# Energy error of a truncated CI vector and the ACI budget

Deleting determinants from a configuration interaction (CI) ground state raises its energy. This page expresses the rise through the deleted part of the vector and bounds it by the deleted weight. When the deleted determinants couple weakly to each other and the rise is small compared with their energy above the truncated vector, the rise is approximately a sum with one term per deleted determinant. The budget $\sigma$ of adaptive configuration interaction (ACI) bounds an estimate of that sum, formed with a reference vector.

## Premises and notation

**P1. The space.** The CI space is spanned by a finite number of orthonormal Slater determinants $|i\rangle$. It may be a single symmetry sector. The Hamiltonian is a real symmetric matrix $H_{ij}=\langle i|H|j\rangle$ in this space, and all vectors are real. Errors are measured from the lowest eigenvalue of this matrix.

**P2. The ground state.** The eigenvalues are $E_0<E_1\le\dots\le E_{\max}$, so the ground state is nondegenerate. The orthonormal eigenvectors are $\Psi_k$, and the ground state is

$$\Psi\equiv\Psi_0=\sum_i c_i\,|i\rangle,\qquad \sum_i c_i^2=1 .$$

**P3. The cut.** The determinants are divided into a kept set and a deleted set. The indices $a,b$ run over the deleted set. The ground state splits into a kept part $\phi$ and a deleted part $\chi$:

$$\Psi=\phi+\chi,\qquad \chi=\sum_a c_a\,|a\rangle,\qquad w=\langle\chi|\chi\rangle=\sum_a c_a^2 .$$

We call $w$ the deleted weight and require $0<w<1$.

The two parts share no determinant, so $\langle\phi|\chi\rangle=0$ and $\langle\phi|\phi\rangle=1-w$. The truncated vector is the kept part, renormalised with the ratios of its coefficients unchanged. It defines the energy $E$ and the error $\delta$:

$$\Phi=\frac{\phi}{\sqrt{1-w}},\qquad E=\langle\Phi|H|\Phi\rangle,\qquad \delta=E-E_0 .$$

Steps 1 to 3 rest on P1 to P3. Three further premises are stated where they enter.

## Step 1. The error in terms of the deleted part

Since $\Phi$ is normalised, $E_0$ can be moved inside the expectation value:

$$\delta=\frac{\langle\phi|H-E_0|\phi\rangle}{1-w}.$$

Insert $\phi=\Psi-\chi$ and use the symmetry of $H$ to combine the two cross terms:

$$\langle\phi|H-E_0|\phi\rangle=\langle\Psi|H-E_0|\Psi\rangle-2\langle\chi|H-E_0|\Psi\rangle+\langle\chi|H-E_0|\chi\rangle .$$

The first two terms vanish because $(H-E_0)\Psi=0$. What remains is

$$\boxed{\;\delta=E-E_0=\frac{\langle\chi|H-E_0|\chi\rangle}{1-w}\;}\tag{1}$$

No expansion in $w$ was made, so (1) is an identity for every cut allowed by P3. The term linear in $\chi$ dropped out because the vector being cut is an eigenvector.

## Step 2. Bounds from the deleted weight

Expand the deleted part in eigenvectors, $\chi=\sum_k x_k\Psi_k$, with $\sum_k x_k^2=w$. The term $k=0$ has zero excitation energy, so

$$\langle\chi|H-E_0|\chi\rangle=\sum_{k\ge1}x_k^2\,(E_k-E_0).\tag{2}$$

Each excitation energy is at most $E_{\max}-E_0$, and the squares $x_k^2$ in (2) add up to at most $w$. With (1) this gives

$$\delta\le\frac{w\,(E_{\max}-E_0)}{1-w}.\tag{3}$$

The bound can be sharpened, because the part of $\chi$ that lies along the ground state is known:

$$x_0=\langle\Psi|\chi\rangle=\langle\phi|\chi\rangle+\langle\chi|\chi\rangle=w .$$

The excited states therefore carry the weight $\sum_{k\ge1}x_k^2=w-w^2=w(1-w)$. The numbers $p_k=x_k^2/[w(1-w)]$ for $k\ge1$ are non-negative and add up to one. In terms of them, (1) and (2) read

$$\delta=w\sum_{k\ge1}p_k\,(E_k-E_0).$$

The error is the deleted weight times a mean excitation energy. A mean lies between the smallest and the largest of the values averaged, so

$$\boxed{\;w\,(E_1-E_0)\le\delta\le w\,(E_{\max}-E_0)\;}\tag{4}$$

The upper bound in (4) is smaller than that in (3) by the factor $1-w$. For a given Hamiltonian, (4) shows that the error is of first order in the weight $w$, and thus of second order in the norm $\sqrt w$ of the deleted part.

**Rediagonalising in the kept set.** Let $E_{\rm kept}$ be the lowest eigenvalue of $H$ restricted to the kept determinants, with normalised eigenvector $\Theta$. The vector $\Phi$ is a trial vector in that space, so the variational principle gives $E_{\rm kept}\le E$.

For a bound from below, note that $\langle\Psi|\Theta\rangle=\langle\phi|\Theta\rangle$. By the Cauchy–Schwarz inequality the square of this overlap is at most $1-w$. Hence $\Theta$ has a weight of at least $w$ on the excited states, each of which lies at least $E_1-E_0$ above the ground state:

$$w\,(E_1-E_0)\le E_{\rm kept}-E_0\le\delta .\tag{5}$$

Every upper bound on $\delta$ derived below is therefore also an upper bound on the error after rediagonalisation.

## Step 3. The error in terms of couplings

Collect the deleted coefficients $c_a$ in a column $\mathbf c$. Define a matrix $\mathbf A$ and a column $\mathbf V$ on the deleted set by

$$A_{ab}=\langle a|H-E_0|b\rangle,\qquad V_a=\langle a|H|\Phi\rangle .$$

The element $V_a$ couples the deleted determinant $a$ to the truncated vector. Equation (1) becomes $(1-w)\,\delta=\mathbf c^{\mathsf T}\mathbf A\,\mathbf c$.

The matrix $\mathbf A$ is positive definite. To see this, apply the expansion (2) to any nonzero vector built from deleted determinants. By P2 the sum is positive unless that vector is a multiple of $\Psi$. It cannot be such a multiple, because $\Psi$ has a nonzero kept part. Consequently $\mathbf A$ has an inverse, and its diagonal elements are positive:

$$D_a\equiv A_{aa}=H_{aa}-E_0>0 .$$

Now project $(H-E_0)(\phi+\chi)=0$ on a deleted determinant $\langle a|$. Since $\langle a|\phi\rangle=0$, the kept part contributes $\langle a|H|\phi\rangle=\sqrt{1-w}\,V_a$, and

$$\sqrt{1-w}\;\mathbf V+\mathbf A\,\mathbf c=0,\qquad\text{so}\qquad \mathbf c=-\sqrt{1-w}\;\mathbf A^{-1}\mathbf V .\tag{6}$$

On inserting (6) into (1), the factor $1-w$ cancels:

$$\delta=\mathbf V^{\mathsf T}\mathbf A^{-1}\mathbf V .\tag{7}$$

## Step 4. Weak mutual coupling

Split $\mathbf A=\mathbf D+\mathbf W$. Here $\mathbf D$ is diagonal with elements $D_a$, and $\mathbf W$ holds the couplings $H_{ab}$, $a\ne b$, among the deleted determinants. Equation (1) then reads

$$(1-w)\,\delta=\sum_a c_a^2\,(H_{aa}-E_0)+\sum_{a\ne b}c_a c_b\,H_{ab}.$$

The first sum has one term per determinant, while the second involves pairs. To compare them, scale the couplings by the diagonal elements:

$$\mathbf M=\mathbf D^{-1/2}\,\mathbf W\,\mathbf D^{-1/2},\qquad \mathbf A=\mathbf D^{1/2}(\mathbf 1+\mathbf M)\,\mathbf D^{1/2}.$$

Let $\eta$ be the largest modulus of an eigenvalue of the symmetric matrix $\mathbf M$.

**P4. Mutual coupling.** We assume $\eta<1$. Weak mutual coupling means $\eta\ll1$.

Gershgorin's theorem, applied to $\mathbf M$ with its zero diagonal, gives a bound with which P4 can be checked:

$$\eta\le\max_a\sum_{b\ne a}\frac{|H_{ab}|}{\sqrt{D_aD_b}} .$$

Define two sums over the deleted set,

$$X=\sum_a c_a^2\,(H_{aa}-E_0),\qquad Y=\sum_a\frac{V_a^2}{H_{aa}-E_0}.$$

The column $\mathbf y=\mathbf D^{1/2}\mathbf c$ has squared length $X$, and (1) becomes $(1-w)\,\delta=\mathbf y^{\mathsf T}(\mathbf 1+\mathbf M)\,\mathbf y$. A symmetric quadratic form lies between the squared length times the smallest eigenvalue and the squared length times the largest. The eigenvalues of $\mathbf 1+\mathbf M$ lie between $1-\eta$ and $1+\eta$, so

$$\frac{(1-\eta)\,X}{1-w}\le\delta\le\frac{(1+\eta)\,X}{1-w}.\tag{8}$$

Likewise, the column $\mathbf z=\mathbf D^{-1/2}\mathbf V$ has squared length $Y$, and (7) becomes $\delta=\mathbf z^{\mathsf T}(\mathbf 1+\mathbf M)^{-1}\mathbf z$. By P4 the eigenvalues of the inverse lie between $1/(1+\eta)$ and $1/(1-\eta)$, so

$$\frac{Y}{1+\eta}\le\delta\le\frac{Y}{1-\eta}.\tag{9}$$

For $\mathbf W=0$ both pairs of bounds close, and $\delta=X/(1-w)=Y$. In that case (6) gives $c_a=-\sqrt{1-w}\,V_a/D_a$, so the relation $X=(1-w)\,Y$ holds term by term.

## Step 5. The two-state energy of a determinant

Both $X$ and $Y$ contain the eigenvalue $E_0$. A contribution that needs just $\Phi$ and matrix elements of $H$ follows from adding one deleted determinant to the truncated vector. In the orthonormal pair $\Phi$, $|a\rangle$ the Hamiltonian is

$$\begin{pmatrix}E&V_a\\V_a&E+\Delta_a\end{pmatrix},\qquad \Delta_a=H_{aa}-E .$$

**P5. Separation.** Every deleted determinant lies above the truncated vector in energy: $\Delta\equiv\min_a\Delta_a>0$.

Write the lower eigenvalue of this matrix as $E+e_a$. The secular equation is $e_a(e_a-\Delta_a)=V_a^2$, and its lower root is

$$e_a=\frac{\Delta_a}{2}-\sqrt{\frac{\Delta_a^2}{4}+V_a^2}\;\le0 .\tag{10}$$

We call $e_a$ the two-state energy of determinant $a$ and define

$$Z=\sum_a|e_a| .$$

Three facts connect $Z$ with $Y$. First, the secular equation can be written $V_a^2=|e_a|\,(\Delta_a+|e_a|)$. Second, the denominators in $Y$ are $H_{aa}-E_0=\Delta_a+\delta$. Third, $E+e_a$ is the energy of a normalised vector in the CI space, so it is at least $E_0$, which means $|e_a|\le\delta$. The first two facts give

$$\frac{V_a^2}{H_{aa}-E_0}=|e_a|\;\frac{\Delta_a+|e_a|}{\Delta_a+\delta}.$$

By the third fact, the last fraction is at most one. It is at least $\Delta_a/(\Delta_a+\delta)$, which increases with $\Delta_a$ and is therefore at least $1/(1+\delta/\Delta)$. Summing over the deleted set yields

$$\frac{Z}{1+\delta/\Delta}\le Y\le Z .\tag{11}$$

The upper bounds of (9) and (11) combine to $\delta\le Z/(1-\eta)$. This in turn bounds the ratio on the left of (11):

$$\frac{\delta}{\Delta}\le\rho\equiv\frac{Z}{(1-\eta)\,\Delta}.$$

Replacing $\delta/\Delta$ by $\rho$ in (11) and using the lower bound of (9), we obtain

$$\boxed{\;\frac{Z}{(1+\eta)(1+\rho)}\le\delta\le\frac{Z}{1-\eta}\;}\tag{12}$$

The same two parameters control the deleted weight. Since $H_{aa}-E_0>\Delta$ for each deleted determinant, $X\ge w\Delta$. The lower bound of (8) then gives

$$\frac{w}{1-w}\le\frac{\delta}{(1-\eta)\,\Delta}\le\frac{\rho}{1-\eta}.\tag{13}$$

When $\eta\ll1$ and $\rho\ll1$, the weight is small by (13), and (8) and (12) reduce to

$$E-E_0\approx\sum_a c_a^2\,(H_{aa}-E_0)\approx\sum_a|e_a| .\tag{14}$$

The relative differences between the three quantities in (14) are at most of first order in $\eta$ and $\rho$. In this regime the total error is approximately the sum, over the deleted determinants, of each weight multiplied by the determinant's energy above the ground state. Of two deleted determinants with equal nonzero weight, the one with the higher diagonal element has the larger term in $X$.

## Step 6. The ACI budget

The energies $e_a$ depend on $\Phi$, and thus on the cut. The rule used here works with a list of scores that is fixed before the cut is made. We define the ACI rule as follows.

1. Choose a reference set of determinants, which will be kept, and take the lowest eigenvector of $H$ within it as the reference vector.
2. Give each of the $n$ remaining determinants, the candidates, a score $s_a\ge0$. The score is the modulus of (10), evaluated with the reference vector and its energy in place of $\Phi$ and $E$.
3. Number the candidates so that $s_1\le s_2\le\dots\le s_n$, and form the running sums $L_j=s_1+\dots+s_j$, with $L_0=0$.
4. For a budget $\sigma>0$, delete the first $m$ candidates, where $m$ is the largest index with $L_m\le\sigma$.

**The rule keeps the fewest determinants.** Suppose $m<n$, and take any set of $j>m$ candidates, listed by increasing score. Its first member has a score of at least $s_1$, its second a score of at least $s_2$, and so on. Its total score is therefore at least $L_j\ge L_{m+1}>\sigma$. No set of more than $m$ candidates fits within the budget. If $m=n$, every candidate is deleted and the statement holds trivially.

**The rule fills the budget to within one score.** For $m<n$, the inequality $L_m+s_{m+1}>\sigma$ gives

$$\sigma-s_{m+1}<L_m\le\sigma .\tag{15}$$

To turn (15) into a statement about the energy, the listed scores must represent the two-state energies of the final truncated vector.

**P6. Stability of the scores.** For the deleted set, $|Z-L_m|\le\kappa L_m$ with $0\le\kappa<1$.

By P6, $Z$ lies between $(1-\kappa)L_m$ and $(1+\kappa)L_m$. Inserting these limits and (15) into (12) gives, under P1 to P6,

$$\boxed{\;\frac{(1-\kappa)\,(\sigma-s_{m+1})}{(1+\eta)(1+\rho)}\le E-E_0\le\frac{(1+\kappa)\,\sigma}{1-\eta}\;}\tag{16}$$

The lower bound requires $m<n$, while the upper bound also holds for $m=n$. By (5), the upper bound applies to $E_{\rm kept}-E_0$ as well.

Since $\rho\le(1+\kappa)\,\sigma/[(1-\eta)\Delta]$, both sides of (16) approach $\sigma$ when four conditions are met:

- The deleted determinants couple weakly to each other, $\eta\ll1$.
- The budget is small compared with their separation from $E$, $\sigma\ll\Delta$.
- The scores are stable, $\kappa\ll1$.
- The first candidate kept has a score small compared with the budget, $s_{m+1}\ll\sigma$.

Under these conditions, discarding the smallest scores up to a total $\sigma$ gives $E-E_0\approx\sigma$, with the fewest determinants that the budget on the scores allows.

The argument also limits what another choice could gain. A cut that deletes more than $m$ candidates has a total score above $\sigma$. If it satisfies P3 to P6 with its own total score and its own $\eta$, $\rho$ and $\kappa$, then by (12) its error exceeds $(1-\kappa)\,\sigma/[(1+\eta)(1+\rho)]$.

## Illustration: minimal-basis H₂ with the double removed

### The model

We use atomic units, with lengths in bohr and energies in hartree. Two protons are fixed at $\mathbf R_1$ and $\mathbf R_2$, a distance $R$ = 1.4 bohr apart. Each carries one normalised Gaussian,

$$g_j(\mathbf r)=(2\beta/\pi)^{3/4}\,e^{-\beta|\mathbf r-\mathbf R_j|^2},$$

with an assumed exponent $\beta$ = 0.4 bohr⁻². All numbers below belong to this model.

By the Gaussian product theorem, $g_1g_2$ is a normalised Gaussian density of exponent $2\beta$ at the bond midpoint, multiplied by the overlap $S=e^{-\beta R^2/2}$. The potential of such a unit density at distance $r$, and the repulsion of two of them a distance $r$ apart, are

$$u(r)=\frac{\operatorname{erf}(\sqrt{2\beta}\,r)}{r},\qquad v(r)=\frac{\operatorname{erf}(\sqrt{\beta}\,r)}{r},$$

with $u(0)=2\sqrt{2\beta/\pi}$ and $v(0)=2\sqrt{\beta/\pi}$. The one-electron integrals, kinetic energy plus attraction to both protons, are

$$h_{11}=\tfrac32\beta-u(0)-u(R),\qquad h_{12}=S\left[\tfrac12\beta\,(3-\beta R^2)-2u(R/2)\right].$$

The orthonormal orbitals are $\psi_\pm=(g_1\pm g_2)/\sqrt{2(1\pm S)}$. Their densities are $(g_1^2+g_2^2\pm2g_1g_2)/[2(1\pm S)]$, and their product is $(g_1^2-g_2^2)/(2\sqrt{1-S^2})$. Adding the interactions of these Gaussian pieces gives the one-electron, Coulomb and exchange integrals:

$$h_\pm=\frac{h_{11}\pm h_{12}}{1\pm S},\qquad J_\pm=\frac{(1+2S^2)\,v(0)+v(R)\pm4S\,v(R/2)}{2(1\pm S)^2},\qquad K=\frac{v(0)-v(R)}{2(1-S^2)}.$$

As the CI space we take the sector that is even under inversion. It contains the determinant $|+\rangle$, with both electrons in $\psi_+$, and the double excitation $|-\rangle$, with both in $\psi_-$. Determinants with one electron in each orbital are odd. The Slater–Condon rules, with the repulsion of the protons included, give

$$H_{\pm\pm}=2h_\pm+J_\pm+\frac1R,\qquad H_{+-}=K .$$

The values are $H_{++}$ = -0.97617, $H_{--}$ = 0.27344 and $K$ = 0.13776 hartree.

### Removing the double

Deleting $|-\rangle$ leaves $\Phi=|+\rangle$. Thus $E=H_{++}$, $V_-=K$ and $\Delta=H_{--}-H_{++}$ = 1.24961 hartree, which is positive as P5 requires. With a single deleted determinant, $\mathbf W=0$ and $\eta=0$.

With $\Omega=\sqrt{\Delta^2/4+K^2}$, the eigenvalues are $E_0=E+\Delta/2-\Omega$ and $E_1=E_{\max}=E+\Delta/2+\Omega$. Their values are -0.99118 and 0.28845 hartree. The error is

$$\delta=\Omega-\frac{\Delta}{2}=|e_-| ,$$

because the two-state problem of Step 5 is here the whole CI problem.

The first row of the eigenvalue equation gives $c_-/c_+=-\delta/K$. Using $K^2=\delta(\Delta+\delta)$ and $2\Omega=\Delta+2\delta$, the deleted weight is

$$w=\frac{\delta^2}{\delta^2+K^2}=\frac{\delta}{2\Omega},\qquad 1-w=\frac{\Delta+\delta}{2\Omega}.$$

Its value is $w$ = 0.01173. It follows that $X=w\,(\Delta+\delta)=(1-w)\,\delta$, in agreement with (1).

| Quantity | Formula | Value in hartree |
|---|---|---|
| Error from the eigenvalue | $H_{++}-E_0$ | 0.015006 |
| Identity (1) | $w\,(H_{--}-E_0)/(1-w)$ | 0.015006 |
| Diagonal sum $X$ | $w\,(H_{--}-E_0)$ | 0.014830 |
| Two-state sum $Z$ | $\Omega-\Delta/2$ | 0.015006 |
| Both bounds in (4) | $w\,(E_{\max}-E_0)$ | 0.015006 |
| Bound (3) | $w\,(E_{\max}-E_0)/(1-w)$ | 0.015184 |

The two bounds in (4) coincide with the error, since this space has one excited state. The diagonal sum $X$ falls short of the error by the fraction $w$, and the bound (3) exceeds it by the factor $1/(1-w)$ = 1.0119.

The diagonal sum $X$ and the bound (3) are compared with the error $\delta$ in the figure, as functions of the distance $R$ at fixed $\beta$ = 0.4 bohr⁻². Near $R$ = 1.4 bohr the deleted weight is small and the three curves almost coincide. As the bond is stretched, $\Delta$ becomes small compared with $K$ and $w$ approaches 1/2, so $X$ tends to half the error and the bound (3) to twice the error.

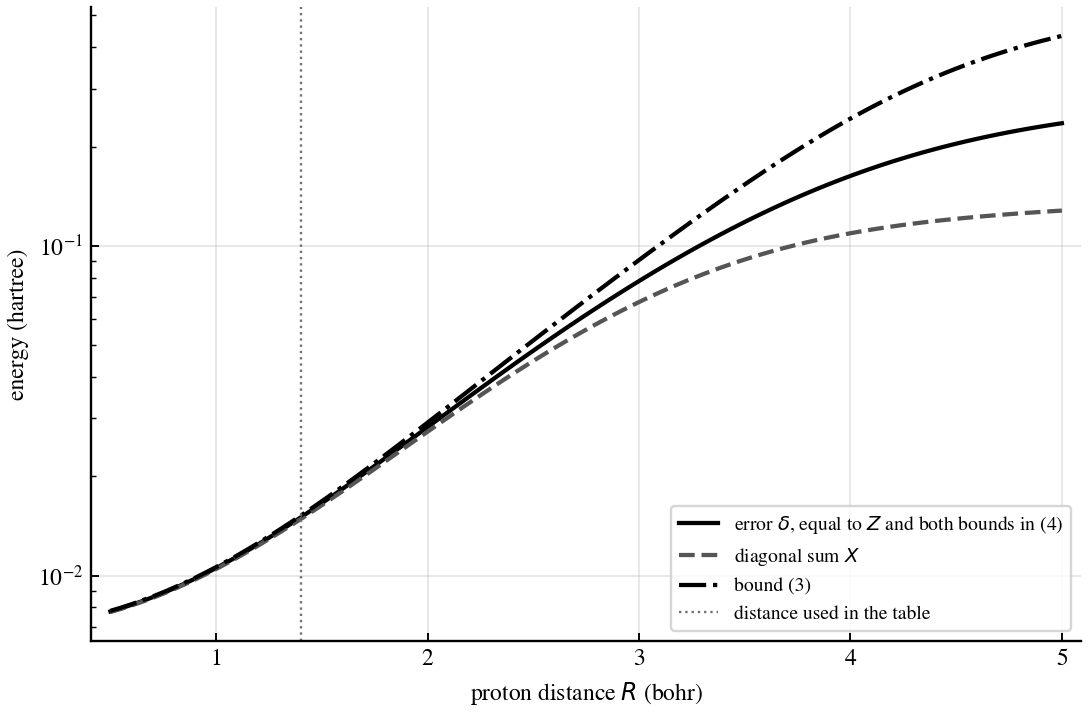

Finally, apply the ACI rule with $|+\rangle$ as the reference vector. The double is the single candidate, and its score is $s_1=Z$, so $\kappa=0$. A budget of 0.01 hartree is below this score: the double is kept and the error is zero. A budget of 0.02 hartree is above it: the double is removed, and the error of 0.0150 hartree uses the fraction 0.75 of the budget, within the upper bound $E-E_0\le\sigma$ that (16) gives for $\eta=\kappa=0$.